QUESTION

When does an H adatom on doped graphene become spin-polarised in the Hartree-Fock Newns-Anderson model?

I describe the adatom by one orbital that couples to one carbon site of the sheet. My model parameters are all assumed: coupling V = 4 eV, half-width of the sheet's band W = 7 eV, repulsion U = 1.5 eV between two electrons in the adatom orbital. Doping puts the Fermi energy EF = 0.3 eV above the crossing point of the bands. I have met two forms of the criterion for a magnetic adsorbate, U ρ_a(EF) > 1 and U > πΔ. How are they derived, and may I put the level width Δ at the Fermi energy of graphene into them?

ANSWER

Short version. The non-magnetic Hartree-Fock solution is unstable when

   U χ > 1,   χ = −∂n/∂E,

where n is the occupation of the adsorbate orbital per spin and E is its Hartree-Fock level. If the level width Δ does not depend on energy and the band is wide, χ equals ρ_a(EF), the density of states per spin projected on the adsorbate orbital. The criterion is then U ρ_a(EF) > 1, and for the symmetric level ε_a = EF − U/2 it becomes U > πΔ. In your graphene model Δ depends on energy, so χ itself has to be used. For your parameters and a Hartree-Fock level chosen to put the resonance at EF, this reverses the verdict, as section 5 shows.

1. MODEL AND CONVENTIONS

The temperature is zero, and EF is set by the sheet. The Hamiltonian is

   H = Σσ ε_a n_aσ + Σkσ ε_k n_kσ + Σkσ V_k (a†σ c_kσ + c†_kσ aσ) + U n_a↑ n_a↓

with real V_k. Hartree-Fock replaces the repulsion by a mean field, so an electron of spin σ sees the adsorbate level

   E_σ = ε_a + U n_−σ,

where n_σ is now the mean occupation. The moment is m = n↑ − n↓, in units of one electron spin. A non-magnetic solution has n↑ = n↓ = n0 and E = ε_a + U n0.

For one spin, the amplitudes a on the adsorbate and b_k on the sheet obey

   (ε − E) a = Σk V_k b_k,   (ε − ε_k) b_k = V_k a.

Both derivations start from these equations. The first works with the Green function and asks whether a small moment grows under the self-consistency condition. The second works with discrete levels and asks whether the energy has a minimum.

2. FIRST DERIVATION: GROWTH OF A SMALL MOMENT

Step 1: the occupation. Eliminating b_k gives the adsorbate Green function

   G(ε) = 1/(ε − E − Σ(ε)),   Σ(ε) = Σk V_k²/(ε − ε_k + i0) = Λ(ε) − iΔ(ε),

with Δ(ε) = π Σk V_k² δ(ε − ε_k). The projected density of states per spin is ρ_a = −(1/π) Im G. The occupation for a level at E is therefore

   N(E) = −(1/π) Im ∫ G(ε) dε,   from −∞ to EF.

Step 2: relaxation towards self-consistency. A Hartree-Fock solution satisfies n_σ = N(ε_a + U n_−σ). Let the occupations relax towards this condition in a dimensionless time t:

   dn_σ/dt = N(ε_a + U n_−σ) − n_σ.

The rest points of this flow are the Hartree-Fock solutions. Near the non-magnetic one, with χ = −dN/dE taken at E,

   dδn_σ/dt = −U χ δn_−σ − δn_σ.

Subtracting and adding the equations for the two spins gives

   dδm/dt = (Uχ − 1) δm,
   d(δn↑ + δn↓)/dt = −(Uχ + 1)(δn↑ + δn↓).

For positive χ a disturbance of the total charge decays. A disturbance of the moment grows if Uχ > 1 and decays if Uχ < 1. The mechanism can be read off the signs: a surplus of spin up raises the level for spin down by U δn↑, which empties it, and this in turn lowers the level for spin up.

Step 3: χ from the Green function. Since ∂G/∂E = G²,

   χ = (1/π) Im ∫ G² dε,   from −∞ to EF.

The energy derivative of G is dG/dε = −(1 − Σ′) G², where Σ′ = dΣ/dε. Hence G² = −dG/dε + Σ′G². The first term integrates to −G(EF), because G vanishes at −∞, and −(1/π) Im G(EF) is ρ_a(EF). So

   χ = ρ_a(EF) + (1/π) Im ∫ Σ′ G² dε,   from −∞ to EF.   (A)

Step 4: the wide flat band. Here Σ = −iΔ with constant Δ, so Σ′ = 0 and the second term of (A) vanishes. The criterion becomes

   U ρ_a(EF) > 1,   ρ_a(EF) = (Δ/π)/((EF − E)² + Δ²).

Step 5: the symmetric level. Let ε_a = EF − U/2. With n0 = 1/2 the Hartree-Fock level is E = EF. The density of states is then a Lorentzian centred at EF, half of it is filled, and n0 = 1/2 is indeed reproduced. There is no second non-magnetic solution: N(E) falls as E rises, so ε_a + U N(E) falls too and meets the rising function E once. With E = EF the density of states is ρ_a(EF) = 1/(πΔ), and the criterion reads

   U > πΔ.

Since ρ_a(EF) is at most 1/(πΔ) in a flat band, a level away from EF needs a larger U than this.

3. SECOND DERIVATION: CURVATURE OF THE ENERGY

Now take a finite sheet with discrete one-electron levels and a fixed number of electrons of each spin. Hartree-Fock looks for a stationary energy among single Slater determinants. A stationary point that is not a minimum is unstable.

Step 1: an energy difference without approximation. Let P_σ be the projector on the occupied orbitals of spin σ and h the one-electron part of H. The energy of a determinant is

   𝓔 = Σσ Tr(h P_σ) + U n↑ n↓,   n_σ = ⟨a|P_σ|a⟩.

Let P be the projector of the non-magnetic solution for either spin, and F = h + U n0 |a⟩⟨a| its Fock operator. Insert P_σ = P + δP_σ and n_σ = n0 + δn_σ. The terms linear in δn_σ are absorbed by F, which leaves

   𝓔 − 𝓔0 = Σσ Tr(F δP_σ) + U δn↑ δn↓.

Step 2: small orbital rotations. Let i label occupied and k empty eigenstates of F, with energies ε_i < ε_k and real adsorbate amplitudes a_i and a_k. Mix a small real amount x_σ,ki of orbital k into orbital i. To second order this moves a population x² from i to k, so

   Tr(F δP_σ) = Σik (ε_k − ε_i) x²_σ,ki.

To first order the adsorbate occupation changes by

   δn_σ = 2 Σik a_i a_k x_σ,ki.

An imaginary part of x adds a positive energy of the same form and leaves δn_σ unchanged to first order, so it can't produce an instability.

Step 3: separating charge and spin. Put x↑ = s + d and x↓ = s − d. The second-order energy splits into two independent parts:

   charge: 2 Σ (ε_k − ε_i) s²_ki + 4U (Σ a_i a_k s_ki)²
   spin:   2 Σ (ε_k − ε_i) d²_ki − 4U (Σ a_i a_k d_ki)²

For U > 0 the charge part is positive. For the spin part, the Cauchy-Schwarz inequality gives

   (Σ a_i a_k d_ki)² ≤ [Σ (ε_k − ε_i) d²_ki] · [Σ a_i² a_k²/(ε_k − ε_i)],

with equality for d_ki proportional to a_i a_k/(ε_k − ε_i). Along that direction the spin part is negative precisely when

   U χ > 1,   χ = 2 Σik a_i² a_k²/(ε_k − ε_i).   (B)

If Uχ < 1, the spin part is positive for every rotation. Equation (B) also shows that χ is positive.

Step 4: a flat band made of discrete levels. Let the sheet levels be ε_k = kδ for all integers k, each coupled with V_k² = Δδ/π. The amplitude equations and the sum Σk 1/(x − k) = π cot πx, taken symmetrically, give the eigenvalue condition

   ε − E = Δ cot(πε/δ).

Normalisation gives a² = 1/(1 + Σk V_k²/(ε − kδ)²). The sum in it equals (πΔ/δ)/sin²(πε/δ), and 1/sin² = 1 + cot² together with the eigenvalue condition turns this into

   a² = (δΔ/π)/((ε − E)² + Δ² + δΔ/π).

There is one eigenvalue between neighbouring sheet levels, and its relative position in the interval varies slowly with ε. The spacing of the eigenvalues therefore tends to δ as δ → 0. Hence a²/δ tends to the Lorentzian

   L(x) = (Δ/π)/(x² + Δ²),   x = ε − E.

Step 5: the double sum. With f = EF − E, equation (B) becomes

   χ = 2 ∫dx ∫dy L(x) L(y)/(y − x),   x from −∞ to f, y from f to ∞.

Extend the y integral to the whole line as a principal value. The region added is the square x < f, y < f. There the integrand changes sign when x and y are exchanged, so with the strip |x − y| < η cut out, and η → 0, it contributes zero. The inner integral follows from the partial fractions

   1/((y² + Δ²)(y − x)) = [1/(y − x) − (y + x)/(y² + Δ²)]/(x² + Δ²).

Over the whole line, with symmetric limits, the terms 1/(y − x) and y/(y² + Δ²) each integrate to zero, and x/(y² + Δ²) integrates to πx/Δ. The inner integral is therefore −x/(x² + Δ²), and

   χ = −(2Δ/π) ∫ x/(x² + Δ²)² dx = (Δ/π)/(f² + Δ²),   x from −∞ to f.

This is the Lorentzian at the Fermi energy, ρ_a(EF). The energy criterion is again U ρ_a(EF) > 1. For the symmetric level the Lorentzian is centred at EF, so n0 = 1/2 and f = 0, and the condition is U > πΔ.

4. WHAT LIES BEYOND THE THRESHOLD IN THE FLAT BAND

For the symmetric level the magnetic solution can be written down. Let n↑ = (1 + m)/2 and n↓ = (1 − m)/2. The levels lie at EF ∓ Um/2, and integrating the Lorentzians up to EF gives

   m = (2/π) arctan(Um/(2Δ)).

For m > 0 the right-hand side is concave and starts with slope U/(πΔ). It meets the line m at a positive value when that slope exceeds one, and at no positive value otherwise. With z = πm/2 and u = U/(πΔ) the equation is tan z = uz. Just above the threshold tan z ≈ z + z³/3, so

   m ≈ (2/π) √(3(u − 1)),

and the moment rises continuously from zero. For an assumed ratio u = 1.5 the full equation gives m = 0.616.

5. YOUR GRAPHENE MODEL

Step 1: the self-energy. Measure energies from the crossing point and take a linear density of states per site and spin,

   ρ_0(ε) = |ε|/W² for |ε| < W, and zero outside.

It integrates to one. With coupling V to one site,

   Σ(z) = V² ∫ ρ_0(x)/(z − x) dx = −(V² z/W²) ln(1 − W²/z²)

for Im z > 0, with the principal logarithm. On the real axis inside the band,

   Λ(ε) = (V² ε/W²) ln(ε²/(W² − ε²)),   Δ(ε) = πV²|ε|/W².

The width is proportional to the distance from the crossing point. So Σ′ is not zero, and the second term of (A) has to be kept.

Step 2: a formula for χ that includes bound states. The function G² is analytic in the upper half-plane and falls off as 1/z². The integral of G² along the real axis up to EF can therefore be turned into one along the vertical line above EF:

   χ = −(1/π) ∫ Re [G(EF + iy)²] dy,   y from 0 to ∞.   (C)

States split off below the band are counted in (C), because the contour encloses none of the singularities on the real axis. As a check of the sign, G = 1/(i(y + Δ)) for the symmetric flat band gives χ = 1/(πΔ).

Step 3: a definite level. The flat rule U > πΔ belongs to a resonance at the Fermi energy. To compare like with like, choose the Hartree-Fock level

   E = EF − Λ(EF).

Then the real part of 1/G vanishes at EF, and ρ_a(EF) = 1/(πΔ(EF)). For a given U this choice corresponds to the bare level ε_a = E − U n0, where n0 = N(E). The criterion U ρ_a(EF) > 1 would put the threshold at πΔ(EF), while the full response puts it at 1/χ.

Your model, with three values of the doping and E readjusted each time, gives:

   EF = 0.1 eV: E = 0.377 eV, πΔ(EF) = 0.322 eV, 1/χ = 0.919 eV
   EF = 0.3 eV: E = 0.917 eV, πΔ(EF) = 0.967 eV, 1/χ = 2.06 eV
   EF = 0.5 eV: E = 1.36 eV, πΔ(EF) = 1.61 eV, 1/χ = 2.95 eV

Compare with U = 1.5 eV. At the lowest doping U exceeds both thresholds, and the non-magnetic solution is unstable. At your doping of 0.3 eV it exceeds πΔ(EF) but not 1/χ. The flat-band rule predicts an instability there, and the full response shows that the non-magnetic solution is stable against small moments. At the highest doping U lies below both thresholds.

How large must U be to make the non-magnetic solution unstable, and does the flat-band rule give the right threshold? The plot shows πΔ(EF) as a line and 1/χ as points at the three dopings, for V = 4 eV and W = 7 eV, with E readjusted to keep the resonance at EF. All three points lie above the flat-band line, and at EF = 0.3 eV your U = 1.5 eV falls between the two thresholds.

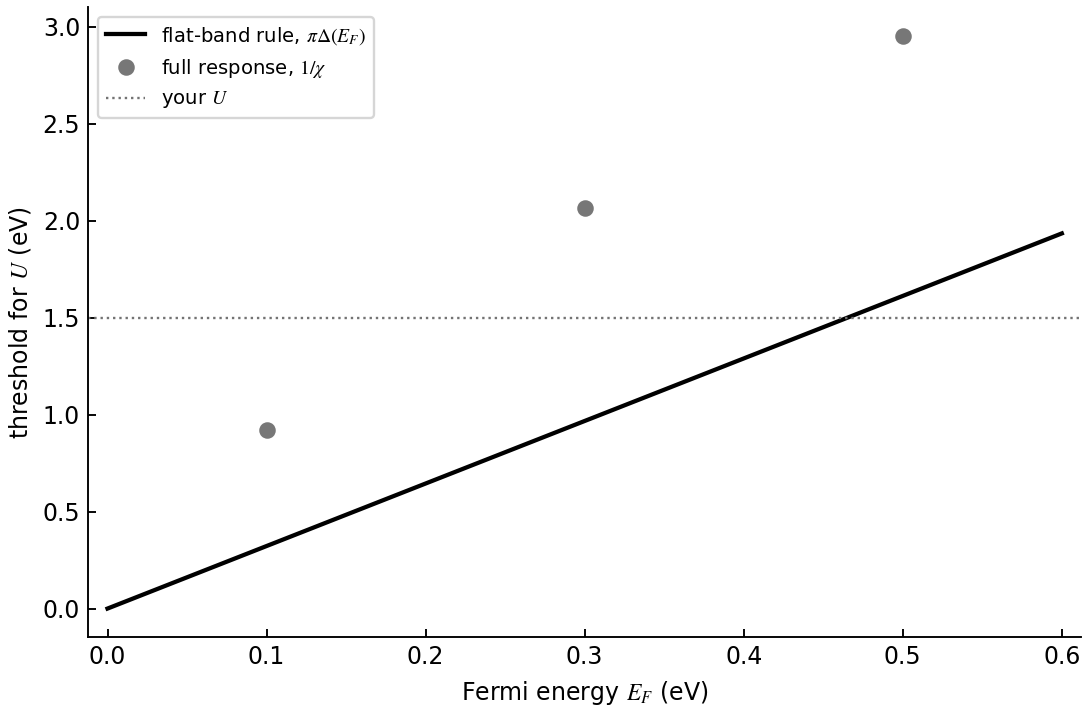

So the answer to your last question is no: inserting Δ(EF) into the flat-band formula drops the term with Σ′. In these three cases that term lowers χ and raises the threshold by factors of 2.85, 2.13 and 1.83.

Step 4: both derivations give the same χ here too. Replace L in the double integral by the projected density of states of the graphene model, bound states included. The exchange argument of section 3 still applies and gives

   χ = −2 ∫ ρ_a(ε) Re G(ε) dε,   from −∞ to EF,

because Re G(ε) is the principal value of ∫ ρ_a(y)/(ε − y) dy. Since Im G² = 2 Re G Im G = −2πρ_a Re G, this is the integral (1/π) Im ∫ G² dε of the first derivation.

6. WHAT EACH ROUTE ASSUMES

Both routes assume
 – one adsorbate orbital, with a repulsion U > 0 acting there and nowhere else;
 – the Hartree-Fock mean field, with each orbital purely spin up or spin down;
 – zero temperature;
 – small departures from the non-magnetic solution. A stable result in section 5 therefore doesn't exclude a separate solution with a large moment. For the symmetric flat band, section 4 excludes one with n↑ + n↓ = 1 below the threshold.

The first route assumes in addition
 – an infinite sheet that holds EF fixed while the adsorbate occupation changes;
 – a projected density of states that is continuous at EF;
 – that "unstable" means growth under relaxation towards self-consistency. The time t in that relaxation is a device for ordering the steps and not a physical time.

The second route assumes in addition
 – a finite system with fixed numbers of electrons of each spin, and every occupied level below every empty one;
 – that "unstable" means that some small rotation of the orbitals lowers the energy;
 – a level spacing that is sent to zero at the end, so that sums become integrals.

The step from Uχ > 1 to Uρ_a(EF) > 1 needs an energy-independent Σ in both routes. The step from there to U > πΔ needs the symmetric level ε_a = EF − U/2 as well.